\section{Doping, carrier speed and peak-field crossover from the end fields of a drift region}

\subsection{Model and conventions}

A lateral n-type drift region extends from the body end, $x=0$, to the drain end, $x=L$. The potential $\varphi$ rises towards the drain, and $E(x)=\mathrm{d}\varphi/\mathrm{d}x$ denotes the magnitude of the field, whose vector points from drain to body. Electrons travel towards $+x$, and $J>0$ is the magnitude of their current density. The premises are:
\begin{itemize}
\item the problem is one-dimensional and steady, with uniform donor density $N_{\mathrm d}$, all donors ionised, and uniform permittivity $\varepsilon$;
\item the region is fully depleted, so that its mobile charge consists of the electrons that carry $J$; holes and impact ionisation are left out;
\item $E>0$ throughout, and the electrons move at one speed $v_{\mathrm{sat}}$ at every field considered;
\item the voltage $V$ across the region is the same at every current.
\end{itemize}

The electron density is then $n=J/(q v_{\mathrm{sat}})$, with $q>0$ the elementary charge. It is uniform, so no diffusion current arises. With the sign convention for $E$, Gauss's law reads
\begin{equation}
\frac{\mathrm{d}E}{\mathrm{d}x}=\frac{q(n-N_{\mathrm d})}{\varepsilon}
=\frac{1}{\varepsilon}\left(\frac{J}{v_{\mathrm{sat}}}-qN_{\mathrm d}\right).
\label{eq:gauss}
\end{equation}
The right-hand side is constant, so $E$ is linear in $x$ and its value at $x=L/2$ equals its mean, $V/L$. Hence
\begin{equation}
E(x)=\frac{V}{L}+\frac{1}{\varepsilon}\left(x-\frac{L}{2}\right)\left(\frac{J}{v_{\mathrm{sat}}}-qN_{\mathrm d}\right).
\label{eq:profile}
\end{equation}
Write $E_{\mathrm B}=E(0)$ and $E_{\mathrm D}=E(L)$. The drain-end field is
\begin{equation}
E_{\mathrm D}=\frac{V}{L}+\frac{L}{2\varepsilon}\left(\frac{J}{v_{\mathrm{sat}}}-qN_{\mathrm d}\right),
\label{eq:drain}
\end{equation}
and $E_{\mathrm B}$ follows by reversing the sign of the second term. A linear profile with non-zero slope has its maximum at an end. The peak therefore lies at the body end for $J<J^*$ and at the drain end for $J>J^*$, where
\begin{equation}
J^*=qN_{\mathrm d}v_{\mathrm{sat}} .
\label{eq:jstar}
\end{equation}
At $J=J^*$ the field is uniform. Since $J$ is the same at both ends, a local ageing rate that increases with $E$ at fixed $J$ is larger at the body end below $J^*$ and larger at the drain end above it.

\subsection{Problem}

The drift region of a model automotive driver has $L=$ 3 $\mu$m and carries the full $V=$ 60 V. Its relative permittivity is assumed to be 12, with an assumed relative standard uncertainty of 2\%. The table lists end fields with added noise. The values are made for this exercise and rounded to one decimal. Each field has an independent error of zero mean and standard deviation $\sigma=$ 0.2 V/$\mu$m, rounding included; $V$, $L$ and the currents are taken as free of error.

\begin{center}
\begin{tabular}{ccc}
\hline
$J$ (A/mm$^2$) & $E_{\mathrm B}$ (V/$\mu$m) & $E_{\mathrm D}$ (V/$\mu$m)\\
\hline
10 & 27.3 & 12.6\\
30 & 24.4 & 15.4\\
50 & 21.4 & 18.9\\
70 & 18 & 22.1\\
90 & 15 & 24.9\\
\hline
\end{tabular}
\end{center}

Find $N_{\mathrm d}$, $v_{\mathrm{sat}}$ and $J^*$ with their standard uncertainties. Then decide whether the peak field at $J=$ 120 A/mm$^2$ exceeds the peak field at zero current and the same voltage.

\subsection{Reduction to a straight line}

Let $D=E_{\mathrm D}-E_{\mathrm B}$. Equation (\ref{eq:profile}) gives
\begin{equation}
D=\alpha+\beta J,\qquad
\alpha=-\frac{qN_{\mathrm d}L}{\varepsilon},\qquad
\beta=\frac{L}{\varepsilon v_{\mathrm{sat}}},
\label{eq:line}
\end{equation}
while the half-sum $(E_{\mathrm D}+E_{\mathrm B})/2=V/L$ contains neither unknown. Let $e_{\mathrm D}$ and $e_{\mathrm B}$ be the deviations of a pair of readings from the model. Then
\begin{equation}
e_{\mathrm D}^2+e_{\mathrm B}^2=\frac{1}{2}\left[(e_{\mathrm D}+e_{\mathrm B})^2+(e_{\mathrm D}-e_{\mathrm B})^2\right].
\label{eq:split}
\end{equation}
The first square on the right does not depend on $\alpha$ or $\beta$. Least squares on all ten fields is thus the same as least squares on the five differences, and the sums remain as a test of the model.

With $m=5$ currents, mean current $\bar J$, mean difference $\bar D$ and $S=\sum_i(J_i-\bar J)^2$, setting the derivatives of $\sum_i(D_i-\alpha-\beta J_i)^2$ to zero yields
\begin{equation}
\beta=\frac{1}{S}\sum_i (J_i-\bar J)D_i,\qquad \alpha=\bar D-\beta\bar J .
\label{eq:fit}
\end{equation}
The differences are -14.7, -9.0, -2.5, 4.1 and 9.9 V/$\mu$m. Their change of sign brackets the crossover between the third and fourth currents. The fit gives $\alpha=$ −18.0 V/$\mu$m and $\beta=$ 0.311 (V/$\mu$m)/(A/mm$^2$).

Inverting (\ref{eq:line}) gives
\begin{equation}
N_{\mathrm d}=-\frac{\varepsilon\alpha}{qL},\qquad
v_{\mathrm{sat}}=\frac{L}{\varepsilon\beta},\qquad
J^*=-\frac{\alpha}{\beta}.
\label{eq:inverse}
\end{equation}
The estimates are $N_{\mathrm d}=$ 3.98 × 10¹⁵ cm$^{-3}$, $v_{\mathrm{sat}}=$ 9.06 × 10⁶ cm/s and $J^*=$ 57.8 A/mm$^2$. The first two rest on the assumed permittivity. The third does not, because $\varepsilon$ cancels in the product $N_{\mathrm d}v_{\mathrm{sat}}$.

\subsection{Test of the model against the data}

By (\ref{eq:split}), the sum of squared residuals in units of $\sigma^2$ is
\begin{equation}
\chi^2=\frac{1}{2\sigma^2}\sum_i\left[\left(E_{\mathrm D,i}+E_{\mathrm B,i}-2\,\frac{V}{L}\right)^2+(D_i-\alpha-\beta J_i)^2\right].
\label{eq:chi}
\end{equation}
Ten readings and two fitted parameters leave 8 degrees of freedom. For Gaussian errors $\chi^2$ then has mean 8 and standard deviation 4. The data give $\chi^2=$ 5.29, which lies within one standard deviation of the mean, so the residuals are consistent with the stated $\sigma$.

\subsection{How the errors carry through}

Each difference combines two independent errors and has variance $2\sigma^2$. From (\ref{eq:fit}), the errors of $\bar D$ and $\beta$ are weighted sums of the same five errors, with weights $1/m$ and $(J_i-\bar J)/S$. Because $\sum_i(J_i-\bar J)=0$, these two sums are uncorrelated, and
\begin{equation}
\mathrm{var}\,\bar D=\frac{2\sigma^2}{m},\qquad
\mathrm{var}\,\beta=\frac{2\sigma^2}{S}.
\label{eq:varcentre}
\end{equation}
With $\alpha=\bar D-\beta\bar J$ this becomes
\begin{equation}
\mathrm{var}\,\alpha=2\sigma^2\left(\frac{1}{m}+\frac{\bar J^2}{S}\right),\qquad
\mathrm{cov}(\alpha,\beta)=-\frac{2\sigma^2\bar J}{S}.
\label{eq:cov}
\end{equation}

To first order, (\ref{eq:inverse}) gives
\begin{equation}
\frac{\delta N_{\mathrm d}}{N_{\mathrm d}}=\frac{\delta\alpha}{\alpha}+\frac{\delta\varepsilon}{\varepsilon},\qquad
\frac{\delta v_{\mathrm{sat}}}{v_{\mathrm{sat}}}=-\frac{\delta\beta}{\beta}-\frac{\delta\varepsilon}{\varepsilon}.
\label{eq:rel}
\end{equation}
The noise contributes 1.4\% to $N_{\mathrm d}$ and 1.4\% to $v_{\mathrm{sat}}$. Adding the independent permittivity error in quadrature raises the relative uncertainties to 2.5\% and 2.5\%.

These two uncertainties must not be combined as if they were independent. The permittivity error enters (\ref{eq:rel}) with opposite signs and cancels in $J^*$. The noise parts have the correlation coefficient
\begin{equation}
\rho=-\frac{\bar J}{\sqrt{\bar J^2+S/m}},
\label{eq:rho}
\end{equation}
here −0.870. An estimate of the doping that is too high thus tends to come with a speed that is too low. For the crossover, $\delta J^*=-(\delta\alpha+J^*\delta\beta)/\beta$, and (\ref{eq:varcentre}) and (\ref{eq:cov}) lead to
\begin{equation}
u(J^*)=\frac{\sqrt2\,\sigma}{\beta}\sqrt{\frac{1}{m}+\frac{(J^*-\bar J)^2}{S}} .
\label{eq:ujstar}
\end{equation}
The result is $u(J^*)=$ 0.42 A/mm$^2$, or 0.73\%. Quadrature of the two noise parts without their correlation would give 2.0\%. For given $m$, $S$ and $\beta$, the uncertainty is smallest when the mean current coincides with $J^*$.

The linearisation behind (\ref{eq:ujstar}) can be tested. Let $\hat D(J)=\alpha+\beta J$ be the fitted line, whose variance is
\begin{equation}
\mathrm{var}\,\hat D(J)=2\sigma^2\left[\frac{1}{m}+\frac{(J-\bar J)^2}{S}\right].
\label{eq:band}
\end{equation}
The currents at which $|\hat D(J)|$ does not exceed its own standard deviation form the interval from 57.4 to 58.3 A/mm$^2$. No expansion of the ratio $\alpha/\beta$ enters here. Half the width of this interval agrees with (\ref{eq:ujstar}) to within one part in a thousand.

Reading both ends also removes a systematic error. A common offset $\delta$ in all fields cancels in $D$. If the drain-end fields were used alone, through $D=2(E_{\mathrm D}-V/L)$, the same offset would shift $J^*$ by $-2\delta/\beta$. For $\delta=\sigma$ the magnitude of this shift is 1.28 A/mm$^2$, which is larger than $u(J^*)$.

\subsection{Peak field at high current and at zero current}

Equations (\ref{eq:drain}) and (\ref{eq:jstar}) give the peak field at any current within the premises:
\begin{equation}
E_{\max}(J)=\frac{V}{L}+\frac{\beta}{2}\,|J-J^*| .
\label{eq:peak}
\end{equation}
Currents at equal distances on either side of $J^*$ have equal peaks at opposite ends. The zero-current peak, at the body end, is therefore matched at the drain end when $J/J^*=2$, that is, at $J=$ 116 A/mm$^2$.

At $J=$ 120 A/mm$^2$ the fitted peak is 29.7 V/$\mu$m, and at zero current it is 29.0 V/$\mu$m. The smaller end field remains positive in both cases, as the model requires. Both peaks contain the error of $\alpha$, so their difference has to be treated as one quantity. For $J>J^*$,
\begin{equation}
E_{\max}(J)-E_{\max}(0)=\frac{\alpha+\beta J}{2}+\frac{\alpha}{2}
=\hat D\!\left(\frac{J}{2}\right).
\label{eq:half}
\end{equation}
The comparison is thus a reading of the fitted line at half the current. That point lies inside the range of the data, although $J$ itself lies outside it. Equation (\ref{eq:band}), evaluated at $J/2$, gives the uncertainty. The difference is 0.68 V/$\mu$m with a standard uncertainty of 0.13 V/$\mu$m. Since it exceeds three times its uncertainty, the data place the higher peak at the drain end under current, and this conclusion does not depend on the assumed permittivity.

The current density $J$ is varied in the figure, which shows the tabulated end fields and the fitted lines at fixed $V=$ 60 V and $L=$ 3 $\mu$m. The upper of the two lines is the peak field: it falls at the body end up to $J^*$ and rises at the drain end beyond it. The drain-end line crosses the horizontal line, which marks the zero-current peak, at $J=2J^*$ and lies above it at $J=$ 120 A/mm$^2$.

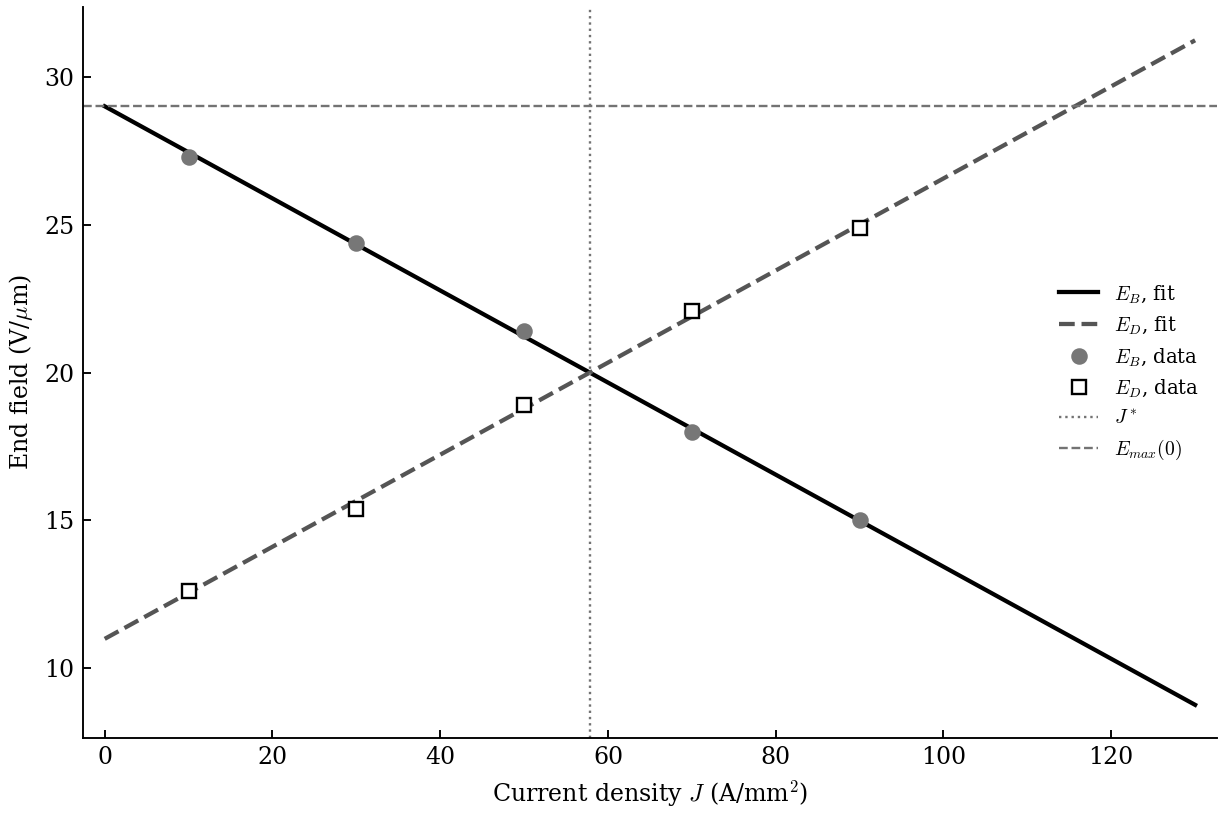

